# Half-gap and band velocity from electron and hole densities

**Problem.** A model narrow-gap semiconductor has one isotropic, spin-degenerate valley with mirror-symmetric bands

$$E_\pm(k)=\pm\sqrt{\Delta^2+(\hbar v k)^2}.$$

Energies are counted from midgap, so the gap is $2\Delta$. I take $\Delta$ and $v$ as independent of temperature and let the dispersion run to all $k$. The sample is lightly doped and in equilibrium. These readings of the electron density $n$ and hole density $p$ are made up for the exercise and rounded as data are:

| Reading | $T$ (K) | $n$ (cm⁻³) | $p$ (cm⁻³) |
|---|---|---|---|
| 1 | 150 | 2.52 × 10¹³ | 5.09 × 10¹² |
| 2 | 200 | 1.41 × 10¹⁴ | 1.19 × 10¹⁴ |
| 3 | 175 | 5.56 × 10¹³ | 3.61 × 10¹³ |

Each density has a relative standard error of 1 percent and each temperature a standard error of 0.1 K, all independent. I want $\Delta$, $v$ and the band-edge mass $m=\Delta/v^2$, with their errors. Readings 1 and 2 fix the parameters; I hold back reading 3 as a check.

## The product that doping cannot change

An electron and a hole annihilate into photons and phonons, whose numbers are not conserved. Equilibrium therefore requires $\mu_e+\mu_h=0$, with both chemical potentials counted from midgap. I write $\mu_e=\mu$ and $\mu_h=-\mu$.

For nondegenerate carriers, set $x=\Delta/kT$ and $k=(\Delta/\hbar v)\sinh u$ in the density integral (here $k$ next to $T$ is Boltzmann's constant):

$$n=\frac{e^{\mu/kT}}{\pi^2}\left(\frac{\Delta}{\hbar v}\right)^3\int_0^\infty \sinh^2u\,\cosh u\;e^{-x\cosh u}\,du .$$

Since $\sinh^2u\cosh u=(\cosh 3u-\cosh u)/4$, the integral is $(K_3-K_1)/4=K_2(x)/x$. Holes give the same expression with $-\mu$. Hence $np=y^2$, where

$$y=\frac{1}{\pi^2}\left(\frac{\Delta}{\hbar v}\right)^3\frac{K_2(x)}{x}.$$

Replacing $\Delta$ by $mc^2$ and $v$ by $c$ turns this into the electron–positron law. Doping moves $\mu$ and drops out of $y$.

From the table, $y_1=$ 1.133 × 10¹³ cm⁻³ and $y_2=$ 1.295 × 10¹⁴ cm⁻³.

## Inversion

The velocity cancels in the ratio:

$$\frac{y_2}{y_1}=\frac{T_2}{T_1}\,\frac{K_2(\Delta/kT_2)}{K_2(\Delta/kT_1)} .$$

Before solving, I check that there is one root. Define $q(x)=xK_1(x)/K_2(x)$. The recurrence $K_2'=-K_1-2K_2/x$ gives $-xK_2'/K_2=q+2$, so

$$\frac{\partial\ln(y_2/y_1)}{\partial\ln\Delta}=q_1-q_2\equiv D,\qquad q_i=q(\Delta/kT_i).$$

The Bessel recurrences also give $xq'=q^2+4q-x^2$. Differentiating this where $q'=0$ yields $q''=-2$, so any stationary point of $q$ is a maximum. After a maximum $q$ would have to keep falling, since turning back up needs a minimum. But $K_1/K_2\to1$ makes $q$ grow without bound. So $q$ has no stationary point and rises throughout. With $T_1<T_2$ this means $D>0$, and the ratio rises steadily with $\Delta$, from $(T_2/T_1)^3$ at $\Delta\to0$ to infinity.

The measured ratio, 11.44, exceeds the lower limit 2.37, so one root exists. Solving numerically:

- $\Delta=$ 100.1 meV, a gap of 200.2 meV.

Reading 1 then supplies the velocity:

$$v=\frac{\Delta}{\hbar}\left[\frac{K_2(x_1)}{\pi^2x_1y_1}\right]^{1/3}.$$

- $v=$ 9.99 × 10⁵ m/s.
- $m=\Delta/v^2=$ 0.0176 free-electron masses.

**A shortcut I reject.** For $x\to\infty$, $K_2\to\sqrt{\pi/2x}\,e^{-x}$ and

$$np\to4\left(\frac{mkT}{2\pi\hbar^2}\right)^3e^{-2\Delta/kT}.$$

Using this parabolic-band form in the ratio gives $\Delta=$ 103.7 meV. The shift from my value is larger than the standard error found below, so I keep $K_2$.

The parabolic-band form is compared here with the full $K_2$ law, through the ratio $y_2/y_1$ as a function of $\Delta$ at fixed $T_1=$ 150 K and $T_2=$ 200 K. The parabolic curve runs below the full one over the plotted range, so it meets the measured ratio 11.44 at a larger $\Delta$.

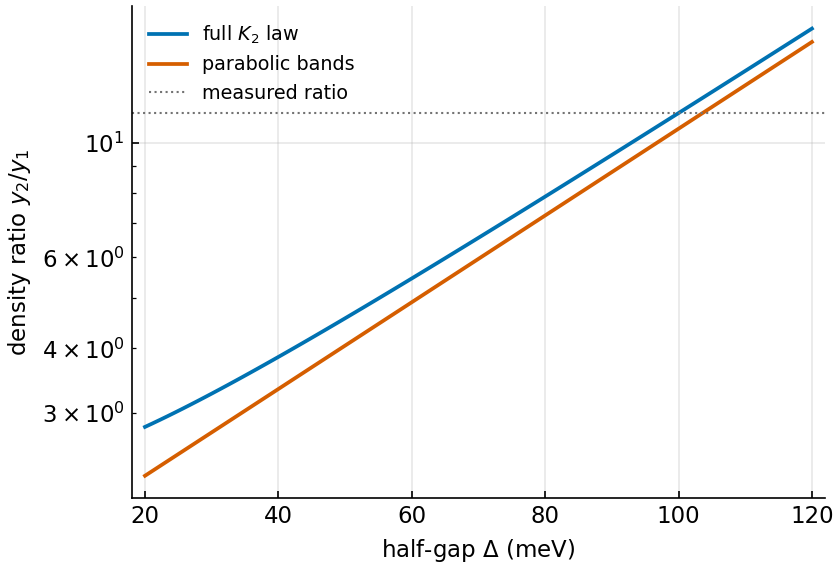

## How the data errors carry through

To first order, at fixed $T$, $\delta\ln y=-q\,\delta\ln\Delta-3\,\delta\ln v$. At fixed parameters, $\partial\ln y/\partial\ln T=3+q$. A temperature error therefore acts like a density error, and I combine them:

$$e_i=\delta\ln y_i-(3+q_i)\,\delta\ln T_i .$$

Here $\delta$ means recorded minus true for data and inferred minus true for parameters. Solving the two linear equations $e_i=-q_i\,\delta\ln\Delta-3\,\delta\ln v$:

$$\delta\ln\Delta=\frac{e_2-e_1}{D},\qquad \delta\ln v=\frac{q_2e_1-q_1e_2}{3D}.$$

A common relative error $\tau$ in both temperatures gives $\delta\ln\Delta=\delta\ln v=\tau$: a wrong temperature scale passes through without amplification.

With $\epsilon$ the relative error of one density, $\ln y=\tfrac12(\ln n+\ln p)$ has variance $\epsilon^2/2$. The variance of $e_i$ is

$$s_i^2=\frac{\epsilon^2}{2}+(3+q_i)^2\left(\frac{\sigma_T}{T_i}\right)^2 .$$

I find $q_1=$ 6.46, $q_2=$ 4.58, $s_1=$ 0.95 percent and $s_2=$ 0.80 percent. Then

$$\sigma_{\ln\Delta}=\frac{\sqrt{s_1^2+s_2^2}}{D},\qquad
\sigma_{\ln v}=\frac{\sqrt{q_2^2s_1^2+q_1^2s_2^2}}{3D},$$

which are 0.66 percent and 1.2 percent.

The mass needs care, because both parameters come from the same readings:

$$\mathrm{cov}(\ln\Delta,\ln v)=-\frac{q_2s_1^2+q_1s_2^2}{3D^2}<0 .$$

In $\ln m=\ln\Delta-2\ln v$ this negative covariance adds to the variance. Directly,

$$\delta\ln m=\frac{(3+2q_1)e_2-(3+2q_2)e_1}{3D},$$

so the error of $m$ is 3.1 percent. Ignoring the covariance would give 2.5 percent, which is too small.

## Was the nondegenerate formula allowed?

The Fermi function is the Boltzmann factor divided by $1+e^{-(E-\mu)/kT}$. For electrons $E\ge\Delta$, so this divisor is at most $1+z_e$, with $z_e=e^{(\mu-\Delta)/kT}$. Holes have $z_h=e^{(-\mu-\Delta)/kT}$. The true $\ln y$ thus lies below the Boltzmann value by less than $b=(z_e+z_h)/2$.

The ratio $n/p=e^{2\mu/kT}$ gives $\mu$. At the fitted parameters, $b_1=$ 0.058 percent and $b_2=$ 0.30 percent. Both shifts have the same sign, so the error formulas bound the bias by

$$|\delta\ln\Delta|<\frac{\max(b_1,b_2)}{D},\qquad |\delta\ln v|<\frac{\max(q_2b_1,q_1b_2)}{3D}.$$

These are 0.16 percent and 0.35 percent, each below half the corresponding standard error.

## The reading I held back

At $T_3$ the fitted model predicts $y_3=$ 4.468 × 10¹³ cm⁻³; the table gives 4.480 × 10¹³ cm⁻³. Inserting the parameter errors, the prediction has the error

$$\delta\ln y_3^{\rm pred}=w_1e_1+w_2e_2,\qquad w_1=\frac{q_3-q_2}{D},\quad w_2=\frac{q_1-q_3}{D}.$$

The weights are positive and add to one, as befits an interpolation. Including reading 3's own error $s_3$, the logarithmic difference has standard error $\sqrt{w_1^2s_1^2+w_2^2s_2^2+s_3^2}=$ 1.1 percent. The difference itself is 0.27 percent, inside that error. Reading 3 is consistent with the model.

**Result.**

- $\Delta=$ 100.1 ± 0.7 meV
- $v=$ (0.999 ± 0.012) × 10⁶ m/s
- $m=$ (17.6 ± 0.5) × 10⁻³ free-electron masses